# Isolated hydroxyls and the chance of bidentate binding

**Result.** OH groups lie at random with areal density $c$, and a precursor molecule can join two of them if they are at most $d$ apart. A fraction $e^{-\pi d^2c}$ of the OH groups then has no partner. If every OH group is equally likely to take the first bond, the share of adsorption events that can bind to two OH groups at the start of the dose is
$$B=1-e^{-\pi d^2c}.$$
The share that does bind to two is at most $B$.

## 1. Premises and conventions

The precursor is tetrakis(dimethylamido)titanium, $\mathrm{Ti(NMe_2)_4}$ with $\mathrm{Me=CH_3}$. The surface is silica with silanol groups, written $\mathrm{{\equiv}SiOH}$. The model has two reaction steps:

$$\mathrm{{\equiv}SiOH+Ti(NMe_2)_4\to{\equiv}SiO{-}Ti(NMe_2)_3+HNMe_2}$$

$$\mathrm{{\equiv}SiO{-}Ti(NMe_2)_3+{\equiv}SiOH\to({\equiv}SiO)_2Ti(NMe_2)_2+HNMe_2}$$

An *adsorption event* is the first step together with the second, if the second follows. It is monodentate with one Ti–O bond to the surface and bidentate with two.

- **P1, placement.** The OH groups are points in a plane. Their positions are independent and uniformly distributed.
- **P2, reach.** Two OH groups are *partners* if their distance is at most $d$. The second step requires a partner of the first OH group.
- **P3, equal chance.** Each unreacted OH group is equally likely to take the first bond of the next event.
- **P4, consumption.** An event consumes one or two OH groups. Siloxane bridges do not react, and OH groups neither move nor form during the dose.

An event *can* bind to two OH groups if its first OH group has an unreacted partner at that moment. An OH group without a partner on the untouched surface is *isolated*. This is a statement about distance $d$, not about a spectroscopic band.

"Start of the dose" means the first event on the untouched surface. Section 5 extends the bound to early events that have consumed a vanishing fraction of the OH groups.

## 2. The reach from the bond geometry

Let both Ti–O bonds have length $b$, and let the O–Ti–O angle be $\theta$. Put Ti at the origin, one oxygen at $(b,0)$ and the other at $(b\cos\theta,b\sin\theta)$. The squared O–O distance is

$$b^2(1-\cos\theta)^2+b^2\sin^2\theta=2b^2(1-\cos\theta)=4b^2\sin^2(\theta/2).$$

For $0<\theta<\pi$ the distance $2b\sin(\theta/2)$ increases with $\theta$. If the oxygens are fixed in one plane and the angle can open to at most $\theta_{\max}<\pi$, the reach is

$$d=2b\sin(\theta_{\max}/2).\tag{1}$$

All distances up to $d$ are counted as bridgeable here. Section 7 shows what happens when some of them are not.

## 3. The isolated fraction

Take a square patch of area $A$ with periodic edges and side longer than $2d$. The disc of radius $d$ around any point then does not overlap its own periodic images. Place $N$ OH groups on the patch, so that $c=N/A$, and define

$$m=\pi d^2c.\tag{2}$$

**Step 1: one other group.** Fix one OH group. By P1, another OH group falls inside its disc with probability

$$\frac{\pi d^2}{A}=\frac{\pi d^2c}{N}=\frac mN .$$

**Step 2: all other groups.** There are $N-1$ of them, and they are placed independently. The probability that none is a partner is

$$f_N=\left(1-\frac mN\right)^{N-1}.\tag{3}$$

The exponent is $N-1$ because the chosen group is not its own partner. All OH groups are equivalent under P1, so $f_N$ is also the expected fraction of isolated OH groups.

**Step 3: large patch.** Let $N\to\infty$ at fixed $c$ and $d$, hence at fixed $m$. With $\ln(1-x)=-x+O(x^2)$,

$$\ln f_N=(N-1)\left[-\frac mN+O\!\left(\frac1{N^2}\right)\right]\to-m .$$

Therefore

$$f=e^{-m}=e^{-\pi d^2c}.\tag{4}$$

**Check by the nearest neighbour.** The fraction with at least one partner also follows from the distance $r$ to the nearest neighbour. Any of the $N-1$ other OH groups can be the nearest. By P1, it lies in the ring between $r$ and $r+dr$ with probability $2\pi r\,dr/A=2\pi cr\,dr/N$, and the remaining $N-2$ groups are all farther away with probability $(1-\pi cr^2/N)^{N-2}$. Summing over the $N-1$ choices and integrating up to $d$ gives

$$\int_0^d(N-1)\,\frac{2\pi cr}{N}\left(1-\frac{\pi cr^2}{N}\right)^{N-2}dr=1-\left(1-\frac{\pi cd^2}{N}\right)^{N-1},$$

which is $1-f_N$ with $f_N$ from (3).

**Partner counts.** The number $k$ of partners is binomial, with $N-1$ trials of probability $m/N$:

$$P_k^{(N)}=\binom{N-1}{k}\left(\frac mN\right)^k\left(1-\frac mN\right)^{N-1-k}.$$

At fixed $k$, $(N-1)(N-2)\cdots(N-k)/N^k\to1$, and the last factor tends to $e^{-m}$. Hence

$$P_k=e^{-m}\frac{m^k}{k!}.\tag{5}$$

The mean number of partners is $m$. It differs from the fraction with a partner, since a group with $k$ partners counts $k$ times in the mean but once in the fraction:

$$m-(1-e^{-m})=\sum_{k\ge1}(k-1)P_k\ge0 .$$

## 4. From OH groups to adsorption events

By P3, the first OH group of the first event is a uniformly chosen member of the population. It has $k$ partners with probability $P_k$. The event can bind to two OH groups if $k\ge1$, so the share of such events is

$$B=\sum_{k\ge1}P_k=1-P_0=1-e^{-\pi d^2c}.\tag{6}$$

Let $h_k$ be the probability that the second step follows when there are $k$ partners. P2 gives $h_0=0$, and a probability obeys $h_k\le1$. The share $S$ of events that become bidentate is

$$S=\sum_{k\ge1}P_kh_k\le\sum_{k\ge1}P_k=B.\tag{7}$$

For $m>0$ every $P_k$ is positive, so $S=B$ requires $h_k=1$ for all $k\ge1$. The bound is reached if each event that can close its second bond does so.

**Released amine.** A monodentate event releases one $\mathrm{HNMe_2}$ and a bidentate event two. The expected number per event at the start is

$$(1-S)+2S=1+S\le2-e^{-\pi d^2c}.\tag{8}$$

**Role of P3.** Suppose instead that an OH group with a partner takes the first bond at $\rho$ times the rate of an isolated one. The share of events that can bind to two groups becomes

$$B_\rho=\frac{\rho(1-f)}{f+\rho(1-f)},\qquad
B_\rho-(1-f)=\frac{(\rho-1)f(1-f)}{f+\rho(1-f)}.$$

For $0<f<1$ this exceeds $1-f$ if $\rho>1$. The fraction of partnered OH groups thus bounds the share of bidentate events under P3, where $\rho=1$, but not for $\rho>1$.

## 5. Early events

After $j$ events, with $j<N/2$, let $R_j$ be the number of unreacted OH groups and $U_j$ the number of these that still have an unreacted partner.

- By P4, each event consumes at most two groups, so $R_j\ge N-2j$.
- Consumption creates no new partners, so $U_j\le U_0$.
- By Section 3, the expected value of $U_0$ is $N(1-f_N)$.

By P3, the next event can bind to two groups with probability $U_j/R_j$. Averaged over placements and earlier events,

$$\left\langle\frac{U_j}{R_j}\right\rangle\le\frac{\langle U_0\rangle}{N-2j}=\frac{1-f_N}{1-2j/N}.\tag{9}$$

If $j/N\to0$ as $N\to\infty$, the right side tends to $B$. The bound therefore holds for the early part of the dose as well as for the first event.

## 6. The whole dose has a lower bound

Add a premise for this section:

- **P5, complete consumption.** Every OH group has reacted at the end of the dose.

Let $n_1$ and $n_2$ be the expected areal densities of monodentate and bidentate events. Counting OH groups gives

$$n_1+2n_2=c.\tag{10}$$

Each isolated OH group reacts in a monodentate event, so $n_1\ge fc$. With (10),

$$n_2\le\frac{(1-f)c}{2}.\tag{11}$$

Each event deposits one Ti atom. The titanium uptake per area is

$$n_{\mathrm{Ti}}=n_1+n_2=c-n_2,\qquad \frac{1+f}{2}\,c\le n_{\mathrm{Ti}}\le c.\tag{12}$$

The bidentate share over the dose is $n_2/(c-n_2)$, which increases with $n_2$. Insert the largest value allowed by (11):

$$\frac{n_2}{n_1+n_2}\le\frac{(1-f)/2}{1-(1-f)/2}=\frac{1-f}{1+f}=\tanh\frac m2.\tag{13}$$

In terms of $B=1-f$ this bound is $B/(2-B)$. For $0<B<1$ the denominator exceeds 1, so it lies below $B$. The reason is the counting: a bidentate event uses two OH groups but is one event.

**The bound (13) is not reached for $m>0$.** Consider an OH group with two others within $d/2$ of it and no further one within $3d/2$. By the triangle inequality, the three are mutual partners and have no partner outside the trio. Three groups cannot be consumed by bidentate events alone, so at least one reacts in a monodentate event. The probability that a given OH group is the centre of such a trio is

$$\lim_{N\to\infty}\binom{N-1}{2}\left(\frac{m}{4N}\right)^2\left(1-\frac{9m}{4N}\right)^{N-3}=\frac{m^2}{32}\,e^{-9m/4}>0 .$$

Such trios have a positive density. They add monodentate events to those on isolated groups, so $n_1>fc$ and the inequality in (13) is strict.

## 7. Partners that cannot all be used

Let a partner at distance $r$ be usable with probability $g(r)$, where $0\le g\le1$, independently for different partners. This can describe a distance that is too short or an unfavourable orientation. A given other OH group is a usable partner with probability

$$\frac1A\int_0^dg(r)\,2\pi r\,dr=\frac{\mu}{N},\qquad \mu=c\int_0^dg(r)\,2\pi r\,dr .$$

The argument of Section 3 holds with $m$ replaced by $\mu$. If the second step follows whenever a usable partner exists, the bidentate share at the start is

$$S=1-e^{-\mu}\le1-e^{-m},\tag{14}$$

since $g\le1$ gives $\mu\le m$. Two cases follow:

- **Constant probability**, $g=p$: $\mu=pm$ and $S=1-e^{-pm}$. The sum (7) with $h_k=1-(1-p)^k$ gives the same value.
- **Shortest distance** $d_0<d$, with $g=0$ below $d_0$ and $g=1$ above: $\mu=\pi c(d^2-d_0^2)$.

In both cases $B$ remains an upper bound.

## 8. Sensitivity to reach and density

From (6), the logarithmic derivatives are

$$\frac{\partial\ln B}{\partial\ln d}=\frac{2m}{e^m-1},\qquad
\frac{\partial\ln B}{\partial\ln c}=\frac{m}{e^m-1}.\tag{15}$$

The first is twice the second because $m$ is proportional to $d^2$ and to the first power of $c$. To first order, a small relative error in the reach shifts $B$ twice as much as an equal relative error in the density.

## 9. Numerical illustration

Take a model silica surface annealed at 500 °C and dosed with $\mathrm{Ti(NMe_2)_4}$. The anneal enters through the OH density, which is assumed to be $c=$ 1.8 nm⁻². The Ti–O bond length is assumed to be $b=$ 0.18 nm, and the largest O–Ti–O angle is assumed to be $\theta_{\max}=$ 120°. The results below belong to this model.

1. Reach, from (1): $d=$ 0.312 nm.
2. Mean number of partners, from (2): $m=$ 0.550.
3. Isolated fraction, from (4): $f=$ 0.577.
4. Largest bidentate share at the start of the dose, from (6): $B=$ 0.423, or 42.3 %.
5. Largest mean release at the start, from (8): 1.42 molecules of $\mathrm{HNMe_2}$ per adsorbed Ti.
6. Sensitivity, from (15): the relative change of $B$ is 1.50 times a small relative change of $d$.

If P5 is added, (13) limits the bidentate share over the whole dose to less than 26.8 %. The titanium uptake then lies between 1.42 nm⁻² and 1.8 nm⁻² by (12).

The upper bound on the bidentate share is higher at the start of the dose than over the whole dose under P5, at every nonzero OH density plotted. Both bounds are drawn against $c$ at the fixed reach $d=$ 0.312 nm, and the vertical line marks the model surface with $c=$ 1.8 nm⁻². Both rise with density, and at low density the bound at the start is about twice the bound for the whole dose.

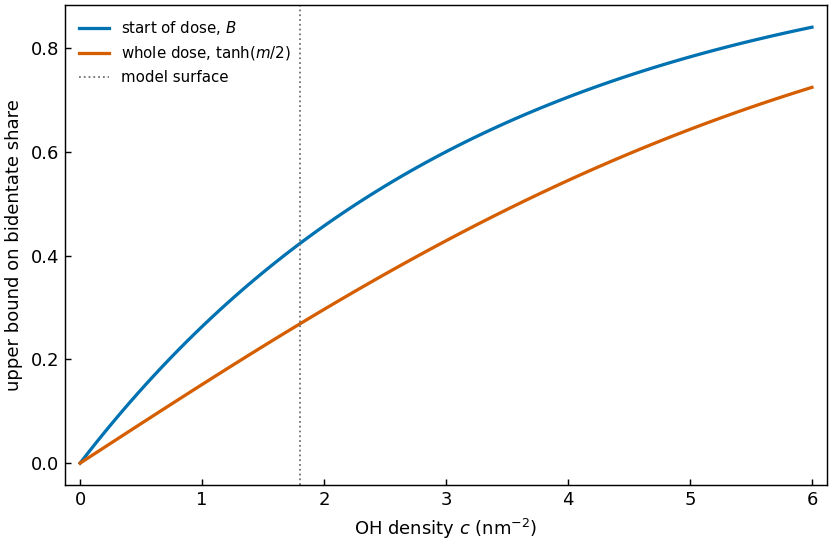

At the start of the dose, then, at most 42.3 % of the adsorption events on this model surface bind to two OH groups, and at least 57.7 % bind to one.